Dear colleague,

The displacement of a node under a weak perturbation, and the second-order energy of the state that carries it, follow by quadrature from the unperturbed wave function of that one state, with no sum over other levels. I derive both results here and then work them out for you for the v = 1 level of a model of N₂ with a cubic anharmonicity.

Take a particle of mass m on the whole line, in the potential U(x) + λV(x), where λ is a dimensionless strength. A prime means d/dx, ∫[p, q] is the integral from p to q, and ∫ without limits runs over the whole line. With κ = 2m/ħ², the Schrödinger equation is

ψ″ = κ(U + λV − E)ψ.   (1)

I use three premises.

(i) U and V are real and smooth, and for λ near zero equation (1) has a real bound state ψ, normalised to one. Unless I say otherwise, it has a single zero, at x = a.

(ii) E is smooth in λ, and ψ is smooth in x and λ together, so that both can be expanded about λ = 0 and the expansions differentiated term by term. A numerical subscript gives the order: E = E₀ + λE₁ + λ²E₂ + …, and likewise for ψ, a and the functions built from them. The series need not converge.

(iii) At large |x|, ψ₀ falls at least exponentially, while V and the coefficients of orders 0, 1 and 2 of ψ′/ψ grow no faster than a power of |x|. This makes the boundary terms at infinity vanish in the integrations below.

You may add terms of order λ³ or higher to the potential, since they enter none of the equations of orders 0, 1 and 2.

I begin with the logarithmic derivative z = −ψ′/ψ. Wherever ψ is not zero, ψ″/ψ = z² − z′, and (1) becomes the Riccati equation z² − z′ = κ(U + λV − E). Its terms in λ and λ² are

2z₀z₁ − z₁′ = κ(V − E₁),
2z₀z₂ + z₁² − z₂′ = −κE₂.

Because (ψ₀²)′ = −2z₀ψ₀², multiplication by −ψ₀² turns these into

(ψ₀²z₁)′ = −κ(V − E₁)ψ₀²,   (2a)
(ψ₀²z₂)′ = (z₁² + κE₂)ψ₀².   (2b)

For a state without a node they hold on the whole line. The first then gives z₁ by one integration, and the integral of the second gives

E₂ = −(1/κ) ∫ ψ₀²z₁² dx   (no node).   (3)

Now let the state have its node. The zero is simple, because ψ(a) = ψ′(a) = 0 would force ψ to vanish everywhere, by the uniqueness theorem for linear differential equations. The implicit function theorem then makes a smooth in λ. The quotient ψ(x)/(x − a) equals ∫[0, 1] ψ′(a + t(x − a)) dt, so it is smooth in x and λ, and it has no zero. Choose the sign of ψ so that the quotient is positive. Its logarithm is then smooth, and we can write

ψ = (x − a) exp(−G),   g = G′,   (4)

where G, g and all their expansion coefficients are smooth functions of x, at the node as elsewhere.

From (4), z = g − 1/(x − a). Put y = x − a₀. For y ≠ 0 the expansion of the last term is

1/(x − a) = 1/y + λa₁/y² + λ²(a₂/y² + a₁²/y³) + … .   (5)

A simple pole that moves with λ thus becomes a series of fixed poles of rising order. In particular z₁ = g₁ − a₁/y², so that ψ₀²z₁² behaves as a₁²ψ₀′(a₀)²/y² near the node, and the integral in (3) diverges whenever a₁ ≠ 0. All these poles come from (5) and none from g. We remove them by expanding a, g and E separately in an equation that has no denominator.

To obtain that equation, differentiate (4) twice:

ψ′ = [1 − (x − a)g] exp(−G),
ψ″ = [(x − a)(g² − g′) − 2g] exp(−G).

Insertion into (1) and cancellation of the exponential give

(x − a)Q = 2g,   where Q = g² − g′ − κ(U + λV − E).   (6)

At x = a this says g(a) = 0. The first three coefficients of Q are

Q₀ = g₀² − g₀′ − κ(U − E₀),
Q₁ = 2g₀g₁ − g₁′ − κ(V − E₁),
Q₂ = 2g₀g₂ + g₁² − g₂′ + κE₂.

Since x − a = y − λa₁ − λ²a₂ − …, equating powers of λ in (6) yields

yQ₀ = 2g₀,   (7a)
yQ₁ − a₁Q₀ = 2g₁,   (7b)
yQ₂ − a₁Q₁ − a₂Q₀ = 2g₂.   (7c)

Equation (7a) is the unperturbed problem, which I take as solved. It shows that g₀(a₀) = 0 and that Q₀ = 2g₀/y is smooth, with the value 2g₀′(a₀) at the node.

The other two equations share an integrating factor. Define the positive weight w = exp(−2G₀). From (4) at λ = 0,

ψ₀² = y²w,   w′ = −2g₀w,   w(a₀) = ψ₀′(a₀)²,   w′(a₀) = 0.   (8)

For any smooth function f and any constant α, the product rule gives

[w(y²f − α)]′ = w(y²f′ + 2yf − 2g₀y²f + 2αg₀).

Replacing 2g₀ by yQ₀ in the last term, we have the identity

[w(y²f − α)]′ = −yw[y(2g₀f − f′) − 2f − αQ₀].   (9)

Consider first order. With Q₁ written out, (7b) reads

y(2g₀g₁ − g₁′) − 2g₁ − a₁Q₀ = κ(V − E₁)y.

The left side is the bracket on the right of (9), with f = g₁ and α = a₁. Multiplying by −yw therefore gives

[w(y²g₁ − a₁)]′ = −κ(V − E₁)ψ₀².   (10)

Every term here is smooth, so we may integrate through the node. Over the whole line the left side contributes nothing, by premise (iii), and the normalisation of ψ₀ leaves

E₁ = ∫ Vψ₀² dx.   (11)

Next integrate (10) from −∞ to x. With the abbreviation

F(x) = ∫[−∞, x] (V(t) − E₁)ψ₀(t)² dt,

the result is w(y²g₁ − a₁) = −κF, or

g₁ = (a₁w − κF)/(y²w).   (12)

The denominator has a double zero at a₀. As g₁ is smooth, the numerator must vanish there, which requires a₁w(a₀) = κF(a₀). By (8) this is

a₁ = (2m/ħ²) ψ₀′(a₀)⁻² ∫[−∞, a₀] (V − E₁)ψ₀² dx.   (13)

This is the first node shift. Any other value of a₁ would leave a double pole in (12).

The same value also excludes a simple pole. The derivative of the numerator is a₁w′ − κ(V − E₁)ψ₀², and both terms vanish at a₀. Its second derivative there is a₁w″(a₀) = −2a₁g₀′(a₀)w(a₀), because ψ₀² has a double zero. The second derivative of the denominator is 2w(a₀), so l'Hôpital's rule gives the finite value

g₁(a₀) = −a₁g₀′(a₀).   (14)

This agrees with the term of order λ in the condition g(a) = 0.

You can read the direction of the shift from (13). Let P₋ and P₊ be the unperturbed probabilities to the left and to the right of the node, and let V₋ and V₊ be the means of V over these two lobes, weighted with ψ₀². Then P₋ + P₊ = 1 and E₁ = P₋V₋ + P₊V₊, so that

F(a₀) = P₋(V₋ − E₁) = P₋P₊(V₋ − V₊).

For λ > 0 the node therefore moves into the lobe in which the mean perturbation is lower. If the two means are equal, it stays in place to first order.

Now take second order. With Q₂ written out, (7c) reads

y(2g₀g₂ − g₂′) − 2g₂ − a₂Q₀ = a₁Q₁ − y(g₁² + κE₂).

Multiply by −yw and use (9) with f = g₂ and α = a₂:

[w(y²g₂ − a₂)]′ = (g₁² + κE₂)ψ₀² − a₁wyQ₁.

Equations (7b) and (7a) give yQ₁ = 2g₁ + 2a₁g₀/y. Hence

[w(y²g₂ − a₂)]′ = wK + κE₂ψ₀²,   (15)

where

K = y²g₁² − 2a₁g₁ − 2a₁²g₀/y.   (16)

The function K is smooth, since g₀/y is, and it contains nothing beyond first order. Integrating (15) over the whole line, we lose the left side again and find

E₂ = −(ħ²/2m) ∫ wK dx.   (17)

This is the second-order energy as an ordinary convergent integral. If a₁ = 0, then K = y²g₁² and z₁ = g₁, and (17) reduces to (3).

The second node shift follows as the first did. Put

J(x) = ∫[−∞, x] (wK + κE₂ψ₀²) dt,

with the integrand taken at t. Equation (15) integrates to w(y²g₂ − a₂) = J, and smoothness of g₂ at the node requires

a₂ = −J(a₀)/ψ₀′(a₀)²,   g₂ = (a₂w + J)/(y²w).   (18)

Again no simple pole remains. The derivative of the numerator at a₀ is w(a₀)K(a₀), and K(a₀) = −2a₁[g₁(a₀) + a₁g₀′(a₀)] vanishes by (14). Given ψ₀, you thus obtain E₁ from (11), a₁ from (13), g₁ from (12), E₂ from (17), and a₂ and g₂ from (18), in that order.

Formula (13) also holds for each node of a state with several nodes. To see this, take the term of order λ in (1),

ψ₁″ = κ(U − E₀)ψ₁ + κ(V − E₁)ψ₀,

multiply it by ψ₀, and subtract ψ₁ times the unperturbed equation. The result is

(ψ₀ψ₁′ − ψ₁ψ₀′)′ = κ(V − E₁)ψ₀².

Away from the nodes the bracket equals −ψ₀²z₁, which vanishes at infinity by (iii). So (11) holds again, and the bracket is κF(x). At any zero a₀ of ψ₀ this gives −ψ₁(a₀)ψ₀′(a₀) = κF(a₀). The condition ψ(a) = 0, expanded to first order, gives ψ₁(a₀) = −a₁ψ₀′(a₀). Eliminating ψ₁(a₀) returns (13), and the number of nodes has not entered.

Two sum rules follow for the state with one node. Suppose the unperturbed problem has a complete, discrete, orthonormal set of real eigenfunctions φ(n; x) with energies ε(n), where n counts the nodes, so that ψ₀ = φ(1; x). Write V(n) = ∫ φ(n; x)Vψ₀ dx. The Rayleigh–Schrödinger formulas for a nondegenerate level are

ψ₁ = Σ V(n)φ(n; x)/[ε(1) − ε(n)],   E₂ = Σ V(n)²/[ε(1) − ε(n)],

with n = 1 left out of the sums. Provided the first series converges to ψ₁ at the point a₀, comparison with the results above gives

Σ V(n)φ(n; a₀)/[ε(n) − ε(1)] = κF(a₀)/ψ₀′(a₀),   (19a)
Σ V(n)²/[ε(n) − ε(1)] = (1/κ) ∫ wK dx.   (19b)

I turn now to the molecule. The model is a nonrotating pair of atoms, each of mass M, with reduced mass m = M/2. The coordinate x is the bond length minus its equilibrium value, and I let it run over the whole line. I assume the potential ½kx² − bx³, with k and b positive, so that stretching is softer than compression. Define

ω = √(k/m),   ℓ = √(ħ/(mω)),   ξ = x/ℓ,

and measure lengths in ℓ and energies in ħω = kℓ². Then κ becomes 2, primes refer to ξ, and

U = ξ²/2,   V = −ξ³,   λ = bℓ³/(ħω) = bℓ/k.

A cubic potential is unbounded below and does not satisfy premise (i). I therefore complete the model with an assumed wall of order λ⁴:

W(ξ) = ξ²/2 − λξ³ + 2λ⁴ξ⁶.   (20)

With s = λξ this is ξ²(1/2 − s + 2s⁴). The bracket has its minimum, 1/8, at s = 1/2, so W ≥ ξ²/8. The spectrum is then discrete, and by Sturm's oscillation theorem the level v has v nodes. The wall enters none of the equations through second order. I keep (ii) as a premise for this potential.

For v = 1 the unperturbed state is

ψ₀ = Cξ exp(−ξ²/2),   C² = 2/√π,   E₀ = 3/2.

Thus a₀ = 0, y = ξ, g₀ = ξ, w = C² exp(−ξ²) and ψ₀′(0)² = C². The integrand of (11) is odd, so E₁ = 0. Then

F(ξ) = −C² ∫[−∞, ξ] t⁵ exp(−t²) dt = w(ξ⁴ + 2ξ² + 2)/2,

as you can confirm by differentiating. At the node F(0) = C², and (13) and (12) give

a₁ = 2,   g₁ = [2 − (ξ⁴ + 2ξ² + 2)]/ξ² = −(ξ² + 2).   (21)

The constant terms in the numerator cancel, and the pole goes with them. The value g₁(0) = −2 is the one that (14) demands. The node moves towards longer bonds, into the lobe where V is negative.

Inserting (21) into (16), we get

K = ξ²(ξ² + 2)² + 4(ξ² + 2) − 8 = ξ⁶ + 4ξ⁴ + 8ξ².

The Gaussian integrals of wξ², wξ⁴ and wξ⁶ over the line are 1, 3/2 and 15/4. Equation (17) becomes

E₂ = −(1/2)(15/4 + 6 + 8) = −71/8.   (22)

The integrand of J is now w(ξ⁶ + 4ξ⁴ − 39ξ²/4), and its integral from −∞ is J = −w(ξ⁵/2 + 13ξ³/4). This vanishes at the origin, so (18) gives

a₂ = 0,   g₂ = −ξ³/2 − 13ξ/4.

The functions g₀, g₁ and g₂ are polynomials and ψ₀ has a Gaussian tail, in agreement with premise (iii).

You can verify both sum rules on this example. In the oscillator basis the nonzero elements of ξ are ⟨n + 1|ξ|n⟩ = ⟨n|ξ|n + 1⟩ = √((n + 1)/2). Cubing this matrix shows that V connects n = 1 to three states, with

V(0) = −3/√8,   V(2) = −3,   V(4) = −√3.

The energy differences ε(n) − ε(1) are −1, 1 and 3. The left side of (19b) is then −9/8 + 9 + 1 = 71/8, as (22) requires. The three eigenfunctions take at the origin the values 1, −1/√2 and √(3/8), each times π^(−1/4). The left side of (19a) is therefore π^(−1/4)(3 + 6 − 1)/√8 = 2C, and its right side is 2C²/C = 2C.

The same first-order solution gives the mean bond extension. Integrating g₁, we have G₁ = −ξ³/3 − 2ξ plus a constant, and (4) gives ψ₁ = −(a₁ + ξG₁) exp(−G₀). Normalisation requires ∫ ψ₀ψ₁ dξ = 0, which by parity sets the constant to zero. Hence

ψ₁ = C(ξ⁴/3 + 2ξ² − 2) exp(−ξ²/2),

and to first order

⟨ξ⟩ = 2λ ∫ ξψ₀ψ₁ dξ = 2λ(5/4 + 3 − 2) = 9λ/2.

At this order the node moves 4/9 as far as the mean position does.

For the interval between v = 0 and v = 1 you also need the ground level, to which the nodeless formulas apply. There ψ₀² = exp(−ξ²)/√π, E₀ = 1/2 and E₁ = 0. Equation (2a) integrates to z₁ = −(ξ² + 1). The means of ξ² and ξ⁴ are 1/2 and 3/4, so (3) gives E₂ = −(1/2)(3/4 + 1 + 1) = −11/8.

The potential (20) is unchanged when ξ and λ both change sign. The energies are therefore even in λ, and the node position is odd. With the units restored, the results are

a = ℓ[2λ + O(λ³)],
E(v = 1) = ħω[3/2 − (71/8)λ² + O(λ⁴)],
E(v = 1) − E(v = 0) = ħω[1 − (15/2)λ² + O(λ⁴)].   (23)

In terms of the force constants, the leading node shift is 2ħb/(k√(km)) and the leading shift of the v = 1 level is −(71/8)ħ²b²/(mk²).

For the numbers I take M = 14 amu, for N₂, and assume the round values k = 140 eV/Å² and b = 180 eV/Å³. What follows belongs to the model with these assumed constants. I quote energies as wavenumbers, E/(hc).

The harmonic quantum ħω corresponds to 2332.1 cm⁻¹, the oscillator length is ℓ = 4.54 pm, and the strength is λ = 0.0584. By (23), the node of the v = 1 state moves from the equilibrium bond length outwards by 0.531 pm at first order, while the mean bond length grows by 1.19 pm. At second order the v = 1 level is lowered by 70.7 cm⁻¹ and the v = 0 level by 10.9 cm⁻¹, which brings their interval to 2272.4 cm⁻¹.

To find what the remainders in (23) amount to at this λ, I diagonalise the Hamiltonian of (20) in the lowest 20 oscillator states, with n + 1/2 on the diagonal for the harmonic part and the powers of the matrix of ξ for the other two terms. The zero of the v = 1 eigenfunction then lies at 0.560 pm, and the level is lowered by 75.1 cm⁻¹. These values exceed the first-order node shift from (13) by 5.5 percent and the second-order lowering from (17) by 6.3 percent.

The comparison of the node shift (13) with the diagonalisation extends to other strengths, and I plot both results against b with M = 14 amu and k = 140 eV/Å² held fixed, so that λ is proportional to b. The zero of the computed eigenfunction follows the straight first-order line at small b and rises above it as the remainder of order λ³ in (23) grows. The vertical line marks the value b = 180 eV/Å³ used above.

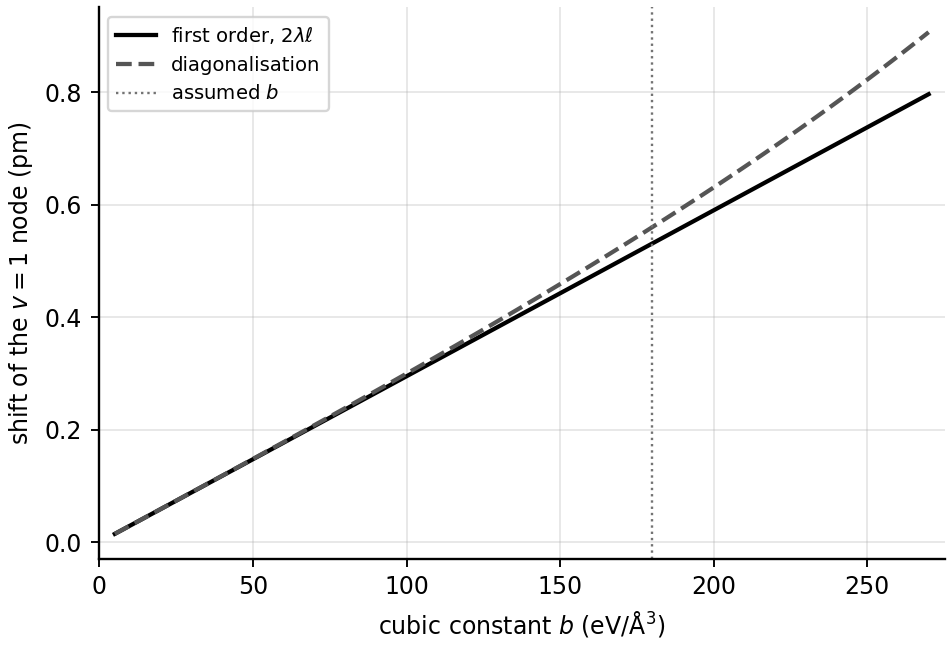

With best regards